# Worked problem: equilibrium utilisation of HF on silicon dioxide

## Problem

An oxide deposit in a chamber is removed by the reaction

$$\mathrm{SiO_2(s)+4\,HF(g)\rightleftharpoons SiF_4(g)+2\,H_2O(g)}.$$

The feed is pure HF, and the temperature $T$ and total pressure $P$ are held constant. The **utilisation** $x$ is the fraction of the HF fed that is consumed.

| Quantity | Value | Status |
|---|---|---|
| Temperature $T$ | 600 K | given |
| Total pressure $P$ | 1 mbar | given |
| Standard pressure $p_0$ | 1 bar | convention |
| Standard reaction enthalpy $\Delta_r H^\circ$ | −100 kJ/mol | assumed |
| Standard reaction entropy $\Delta_r S^\circ$ | −80 J/(mol K) | assumed |
| Mass of the deposit $m$ | 2 g | given |
| Mass of one SiO₂ formula unit | 60.08 amu | given |
| HF feed rate $\dot n$ | 1.0 × 10⁻⁴ mol/s | given |

The enthalpy and entropy are round parameters of a model deposit. They refer to one mole of reaction as written and are taken as independent of temperature. All numerical results below belong to this model.

Use the following premises:

- The gas is an ideal mixture of HF, SiF₄ and H₂O, with inert nitrogen added in part 5.
- No other reaction takes place, and no product condenses or adsorbs.
- The oxide is a pure solid of unit activity and remains present while the gas reacts.

**Tasks**

1. Derive the relation between the equilibrium utilisation, the pressure and the equilibrium constant $K$.
2. Find the utilisation and the partial pressures at the given conditions.
3. Find how the utilisation changes with pressure and temperature. What pressure, or alternatively what temperature, gives $x^*=$ 0.9?
4. Find the least amount of HF and the shortest time needed to remove the deposit, and the HF that then reaches the exhaust.
5. Find the utilisation when the feed contains 9 mol of nitrogen per mole of HF, at the original temperature and total pressure.

## Solution

### 1. The equilibrium condition

Start with an amount $n_0$ of HF. Each mole of reaction consumes four moles of HF, so the extent of reaction is $\xi=n_0x/4$. The solid does not count towards the gas mole fractions $y_i$.

| Gas | Amount | Mole fraction $y_i$ |
|---|---|---|
| HF | $n_0(1-x)$ | $4(1-x)/(4-x)$ |
| SiF₄ | $n_0x/4$ | $x/(4-x)$ |
| H₂O | $n_0x/2$ | $2x/(4-x)$ |
| Total | $n_0(4-x)/4$ | $1$ |

Each gas has partial pressure $p_i=y_iP$ and chemical potential $\mu_i=\mu_i^\circ+RT\ln(p_i/p_0)$, where $R$ is the gas constant. The solid has its standard chemical potential. With stoichiometric numbers $\nu_i$ counted positive for products, the Gibbs energy at constant $T$ and $P$ changes as

$$\frac{dG}{d\xi}=\sum_i\nu_i\mu_i=\Delta_rG^\circ+RT\ln Q=RT\ln\frac{Q}{K},$$

where $K=\exp(-\Delta_rG^\circ/RT)$ and the reaction quotient is

$$Q=\frac{(p_{\mathrm{SiF_4}}/p_0)\,(p_{\mathrm{H_2O}}/p_0)^2}{(p_{\mathrm{HF}}/p_0)^4}=\frac{x}{4-x}\cdot\frac{4x^2}{(4-x)^2}\cdot\frac{(4-x)^4}{4^4(1-x)^4}\cdot\frac{p_0}{P}.$$

Equilibrium requires $dG/d\xi=0$, that is $Q=K$:

$$\boxed{K=\frac{x^3(4-x)}{4^3(1-x)^4}\,\frac{p_0}{P}}\tag{1}$$

The quotient tends to zero as $x\to0$ and diverges as $x\to1$. Between these limits its logarithmic slope is positive:

$$\frac{\partial\ln Q}{\partial x}=\frac{3}{x}-\frac{1}{4-x}+\frac{4}{1-x}=\frac{12}{x(1-x)(4-x)}.\tag{2}$$

Equation (1) therefore has one root in $0<x<1$, and this root is the minimum of $G$. A spontaneous reaction at constant $T$ and $P$ lowers $G$, so gas that starts as pure HF can approach this utilisation but cannot pass it.

### 2. Utilisation and gas composition

The standard reaction Gibbs energy is

$\Delta_rG^\circ=\Delta_rH^\circ-T\Delta_rS^\circ=$ −100 kJ/mol − (600 K) × (−80 J/(mol K)) = −52 kJ/mol.

With $RT=$ 4.989 kJ/mol, this gives $\ln K=$ 10.42 and $K=$ 3.36 × 10⁴. Temperature and pressure enter equation (1) through one dimensionless group,

$A=KP/p_0=$ 3.36 × 10⁴ × (1 mbar)/(1000 mbar) = 33.6.

To solve for $x$, introduce the ratio of consumed to unconsumed HF, $u=x/(1-x)$. Then $1-x=1/(1+u)$ and $4-x=(4+3u)/(1+u)$, and equation (1) becomes

$$3u^4+4u^3=4^3A.$$

Factoring out $u^4$ suggests the iteration

$$u_{k+1}=\left(\frac{4^3A}{3+4/u_k}\right)^{1/4}.$$

Its logarithmic slope is $d\ln u_{k+1}/d\ln u_k=1/(3u_k+4)$, which lies below $1/4$ for positive $u_k$. The iteration is thus a contraction in $\ln u$ and converges from any positive start.

Starting from $u_0=(4^3A/3)^{1/4}=$ 5.176, the next values are 4.888, 4.873 and 4.872. The limit is $u=$ 4.872, so the equilibrium utilisation is

$x=u/(1+u)=$ **0.830**.

The mole fractions of part 1 then give the composition:

| Gas | Mole fraction | Partial pressure (mbar) |
|---|---|---|
| HF | 0.215 | 0.215 |
| SiF₄ | 0.262 | 0.262 |
| H₂O | 0.523 | 0.523 |

Inserting the unrounded partial pressures into the reaction quotient returns $Q=$ 3.36 × 10⁴, equal to $K$.

### 3. Dependence on pressure and temperature

From $\ln K=-\Delta_rH^\circ/RT+\Delta_rS^\circ/R$ it follows that $d\ln K/dT=\Delta_rH^\circ/RT^2$. Differentiating $\ln Q=\ln K$ and using equation (2) gives

$$\frac{12\,dx}{x(1-x)(4-x)}-d\ln P=\frac{\Delta_rH^\circ}{RT^2}\,dT.$$

The coefficient of $d\ln P$ is the change in gas moles per mole of reaction, $3-4=-1$. The two sensitivities are

$$\left(\frac{\partial x}{\partial\ln P}\right)_T=\frac{x(1-x)(4-x)}{12},\qquad\left(\frac{\partial x}{\partial T}\right)_P=\frac{x(1-x)(4-x)}{12}\,\frac{\Delta_rH^\circ}{RT^2}.$$

The first is positive for any $K$: **utilisation rises with pressure because four moles of gas become three**. The second has the sign of $\Delta_rH^\circ$, so heating lowers the equilibrium utilisation of this exothermic model. At the given conditions their values are 0.0373 and −0.00125 K⁻¹.

Solving equation (1) at other pressures, still at 600 K, gives:

| $P$ (mbar) | Utilisation $x$ | Unconsumed fraction $1-x$ |
|---|---|---|
| 0.01 | 0.580 | 0.420 |
| 0.1 | 0.724 | 0.276 |
| 1 | 0.830 | 0.170 |
| 10 | 0.899 | 0.101 |
| 100 | 0.941 | 0.059 |

The target $x^*=$ 0.9 requires

$A^*=\dfrac{(x^*)^3(4-x^*)}{4^3(1-x^*)^4}=$ 353.

At 600 K it is reached by raising the pressure to

$P^*=p_0A^*/K=$ 10.5 mbar.

At 1 mbar it needs instead $K^*=A^*p_0/P=$ 3.53 × 10⁵, which is reached by cooling to

$T^*=\dfrac{\Delta_rH^\circ}{\Delta_rS^\circ-R\ln K^*}=$ 537 K.

Solving equation (1) for $x$ as a function of pressure, for pure HF at 600 K and at $T^*=$ 537 K, shows both routes to the target in the figure. Because $T$ and $P$ enter only through $A=KP/p_0$, cooling shifts the curve along the logarithmic axis without changing its shape, to pressures lower by the factor $K^*/K=$ 10.5. The warmer curve reaches $x^*=$ 0.9 at $P^*=$ 10.5 mbar, while the cooler one reaches it already at the given 1 mbar.

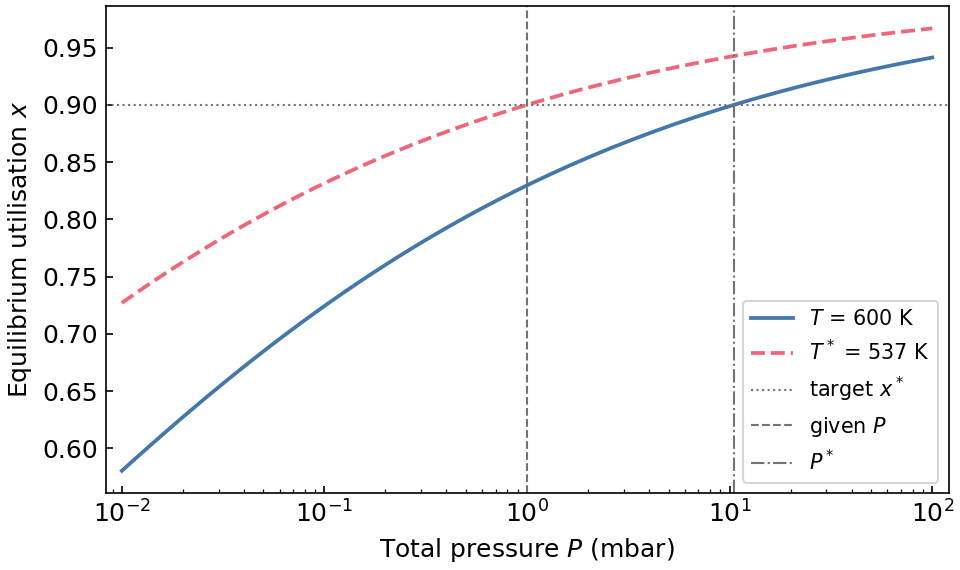

### 4. HF demand and exhaust load

Treat each portion of the feed as a closed parcel that reacts with the oxide at the given $T$ and $P$ and then leaves. By part 1, its utilisation is at most the equilibrium value. Parcels that reach equilibrium therefore give the least HF demand and, at fixed feed rate, the shortest time.

The formula mass corresponds to a molar mass $M=$ 60.08 g/mol, so the deposit contains

$n_{\mathrm{ox}}=m/M=$ (2 g)/(60.08 g/mol) = 0.0333 mol.

Removing it consumes $4n_{\mathrm{ox}}=$ 0.133 mol of HF. The least amount that must be fed is

$n_{\mathrm{feed}}=4n_{\mathrm{ox}}/x=$ **0.160 mol**,

and the shortest time is

$t=n_{\mathrm{feed}}/\dot n=$ (0.160 mol)/(1.0 × 10⁻⁴ mol/s) = **1600 s**.

The HF that passes unreacted to the exhaust is

$n_{\mathrm{out}}=(1-x)\,n_{\mathrm{feed}}=$ **0.0273 mol**,

at a rate $(1-x)\dot n=$ 1.70 × 10⁻⁵ mol/s. It is accompanied by 0.0333 mol of SiF₄ and 0.0666 mol of water vapour. Since $n_{\mathrm{out}}=4n_{\mathrm{ox}}(1/x-1)$ grows as $x$ falls, this is also the smallest HF load that the exhaust treatment receives during the clean under these conditions.

### 5. Dilution with nitrogen

Adding $d$ moles of inert gas per mole of HF fed changes the total amount of gas to $n_0(4-x+4d)/4$. The amounts of the reacting gases at a given $x$ are unchanged. Each denominator $4-x$ in the mole fractions is thus replaced by $4-x+4d$, and equation (1) becomes

$$K=\frac{x^3(4-x+4d)}{4^3(1-x)^4}\,\frac{p_0}{P}.\tag{3}$$

The right-hand side still increases with $x$, because the negative term in the slope (2) shrinks to $-1/(4-x+4d)$. At each $x$ it exceeds the undiluted quotient by the factor $1+4d/(4-x)$, so it reaches $K$ at a smaller utilisation.

For $d=$ 9 at 600 K and 1 mbar, the root of equation (3) is $x=$ **0.714**, compared with 0.830 for pure HF. The least HF demand for the same deposit rises to 0.186 mol, and the HF sent to the exhaust rises from 0.0273 mol to 0.0532 mol.